# Boron-10 capture: what "at rest" hides

A boron-10 nucleus that captures a thermal neutron breaks up into an alpha particle and a lithium-7 ion:

$$n+{}^{10}\mathrm{B}\rightarrow{}^{4}\mathrm{He}+{}^{7}\mathrm{Li}.$$

In a boron-doped silicon-germanium layer both fragments can release charge. The rule for their energies is 7/11 of the available kinetic energy to the alpha and 4/11 to the lithium. This page examines one assumption behind it: **the neutron and the boron have zero total momentum at capture.** Dropping it gives each fragment an energy spread, derived below.

## Conventions

- $m_\alpha$, $m_L$, $m_B$ and $m_n$ are the masses of helium-4, lithium-7, boron-10 and the neutron, and $M=m_\alpha+m_L$. Neutral-atom masses are used throughout, so the electrons count as moving with their nuclei.
- $Q$ is the kinetic energy released by the reaction. Kinetic energies are Newtonian.
- Fragment energies are those just after the breakup, before an excited lithium nucleus emits its photon and before the layer slows the fragments.

For lithium left in its ground state,

$$Q_0=(m_B+m_n-m_\alpha-m_L)c^2,$$

which is 2.79 MeV. For lithium left in its excited state, the model takes an assumed excitation energy of 0.48 MeV, so $Q$ falls to 2.31 MeV. The same $m_L$ is used in both branches.

## Where the assumption enters

With zero total momentum, the fragments leave with opposite momenta of equal size $p_0$. With the incoming kinetic energy neglected, energy conservation then reads

$$\frac{p_0^2}{2m_\alpha}+\frac{p_0^2}{2m_L}=Q,\qquad p_0=\sqrt{\frac{2m_\alpha m_L Q}{M}}.$$

The two energies follow:

$$E_\alpha^{(0)}=\frac{m_L}{M}Q,\qquad E_L^{(0)}=\frac{m_\alpha}{M}Q.$$

Replacing the masses by the mass numbers 4 and 7 gives the fractions 7/11 and 4/11. The lighter fragment gets more energy because equal momenta mean energies in inverse proportion to mass. The assumption enters at the words "opposite momenta of equal size".

## Dropping it

Let the neutron and boron bring momenta $\mathbf p_n$ and $\mathbf p_B$, with sum $\mathbf P$ and total kinetic energy $K$. The lattice is taken to deliver no impulse during the breakup. The centre of mass of the fragments then moves with velocity $\mathbf P/M$, and the energy left for their relative motion is

$$\varepsilon_{\rm rel}=Q+K-\frac{P^2}{2M}.$$

Let the unit vector $\mathbf n$ be the alpha's direction in the centre-of-mass frame, and let $p=\sqrt{2m_\alpha m_L\varepsilon_{\rm rel}/M}$. The laboratory momenta are

$$\mathbf p_\alpha=p\,\mathbf n+\frac{m_\alpha}{M}\mathbf P,\qquad
\mathbf p_L=-p\,\mathbf n+\frac{m_L}{M}\mathbf P.$$

Squaring the first and dividing by $2m_\alpha$ gives

$$E_\alpha=\frac{m_L}{M}\varepsilon_{\rm rel}+\frac{p}{M}\,\mathbf n\cdot\mathbf P+\frac{m_\alpha P^2}{2M^2}.$$

Both $K$ and $P^2$ are quadratic in the incoming momenta. To first order, therefore, $\varepsilon_{\rm rel}$ becomes $Q$ and $p$ becomes $p_0$:

$$\boxed{E_\alpha\simeq\frac{m_L}{M}Q+\frac{p_0}{M}\,\mathbf n\cdot\mathbf P,\qquad
E_L\simeq\frac{m_\alpha}{M}Q-\frac{p_0}{M}\,\mathbf n\cdot\mathbf P}$$

The shifts are equal and opposite. To this order the motion before capture changes how the energy is shared, and leaves the sum at $Q$.

## Averaging over captures

Three premises describe the captures in the layer:

1. The capture cross-section is inversely proportional to the relative speed. The capture rate, cross-section times relative speed, then favours no velocity, and captured pairs have the same momentum distribution as all pairs.
2. The neutrons have a Maxwell distribution at the layer temperature $T$, independent of the boron motion.
3. The direction $\mathbf n$ is independent of $\mathbf P$, and the distribution of $\mathbf P$ is isotropic.

The mean of $\mathbf n\cdot\mathbf P$ is then zero, so the first-order term leaves the mean energies unchanged. It produces a spread with standard deviation

$$\sigma=\frac{p_0}{M}\sqrt{\langle P_x^2\rangle},\qquad
\langle P_x^2\rangle=m_n k_BT+\langle p_{B,x}^2\rangle .$$

The boron atom sits in a lattice, so model it as an isotropic harmonic oscillator of angular frequency $\omega$. Weighting the levels $(j+\tfrac12)\hbar\omega$ with Boltzmann factors gives the mean energy per direction:

$$\bar\varepsilon=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2k_BT}.$$

Half of this is kinetic. Hence $\langle p_{B,x}^2\rangle/(2m_B)=\bar\varepsilon/2$, and

$$\sigma=\frac{p_0}{M}\sqrt{m_nk_BT+m_B\bar\varepsilon}.$$

## Size in the silicon-germanium layer

Take the layer at 300 K, with an assumed vibrational quantum $\hbar\omega$ of 75 meV for boron.  The mean energy per direction is $\bar\varepsilon$ = 41.9 meV, compared with $k_BT$ = 25.9 meV.

| Quantity | Excited-state branch | Ground-state branch |
|---|---:|---:|
| $Q$ (MeV) | 2.31 | 2.79 |
| Alpha energy, at rest (MeV) | 1.47 | 1.78 |
| Lithium energy, at rest (MeV) | 0.839 | 1.01 |
| Spread $\sigma$ of either energy (eV) | 208 | 228 |
| $\sigma$ / alpha energy (%) | 0.0141 | 0.0129 |
| $\sigma$ / lithium energy (%) | 0.0248 | 0.0225 |

In both branches the spread is below one thousandth of either fragment's energy. It is also smaller than one unit in the second decimal of an energy written in MeV.

**The boron moves the result more than the neutron does.** The neutron supplies 5.86 % of $\langle P_x^2\rangle$, and the boron supplies the rest. Setting the neutron's momentum to zero while leaving the boron in its thermal state would therefore keep most of the variance.

**The spread has a floor at a given temperature.** Since $x\coth x\ge1$ for $x>0$, $\bar\varepsilon$ cannot fall below $k_BT$, whatever the value of $\omega$. In the excited-state branch this puts $\sigma$ at no less than 166 eV at the same temperature.

How much does the spread depend on the vibrational quantum assumed for boron? The plot shows $\sigma$ in the excited-state branch against $\hbar\omega$, with the layer held at 300 K. The curve leaves the floor slowly at small $\hbar\omega$ and then climbs steadily, reaching 208 eV at the assumed quantum.

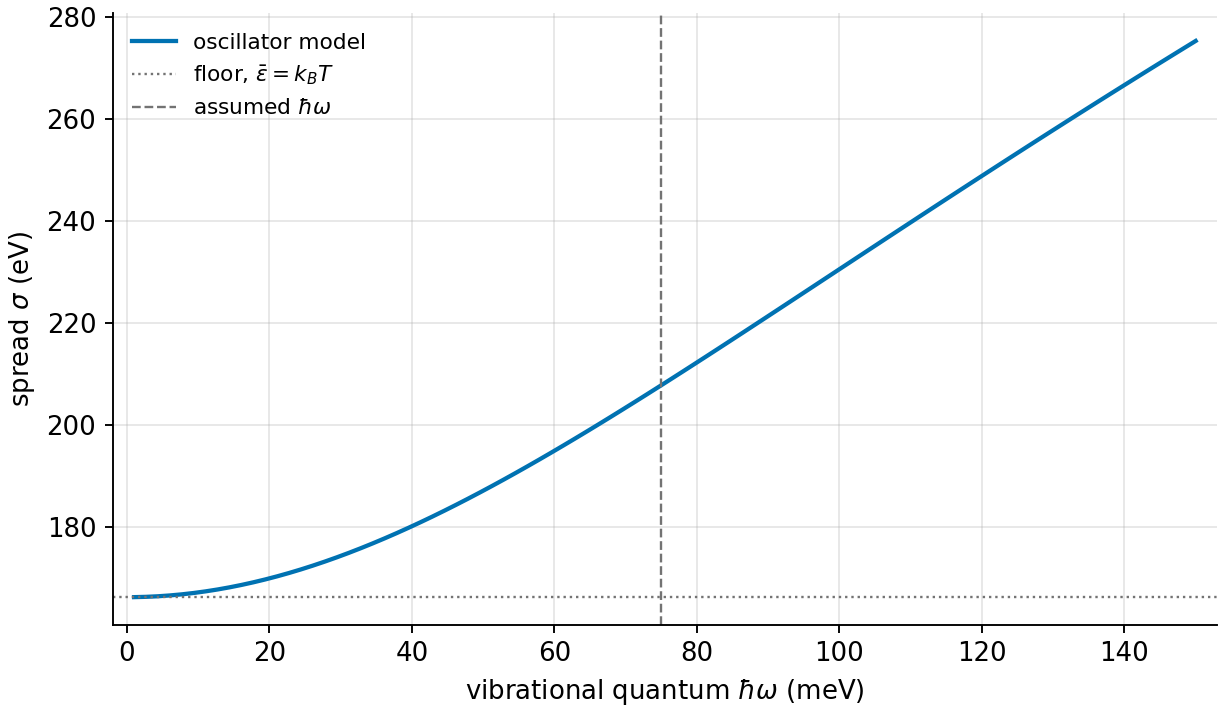

**In terms of charge,** assume a mean energy of 3.5 eV per electron-hole pair. An alpha from the excited-state branch that spends all its energy on pairs at this rate creates a mean of 4.20 × 10⁵ pairs. One $\sigma$ in its starting energy changes that mean by 59.4 pairs.

## When the neutron is faster

For a boron atom at rest and an alpha emitted along the neutron's direction, $\mathbf n\cdot\mathbf P=\sqrt{2m_nE_n}$, where $E_n$ is the neutron energy. The relative first-order shift of the alpha energy is

$$\frac{\Delta E_\alpha}{E_\alpha^{(0)}}=2\sqrt{\frac{m_\alpha m_n}{m_LM}\,\frac{E_n}{Q}}.$$

It grows as the square root of the neutron energy. In the excited-state branch, a neutron with $E_n=k_BT$ gives a shift of 71.1 eV. The first-order shift reaches 1/100 of the alpha energy at $E_n$ = 1.11 keV.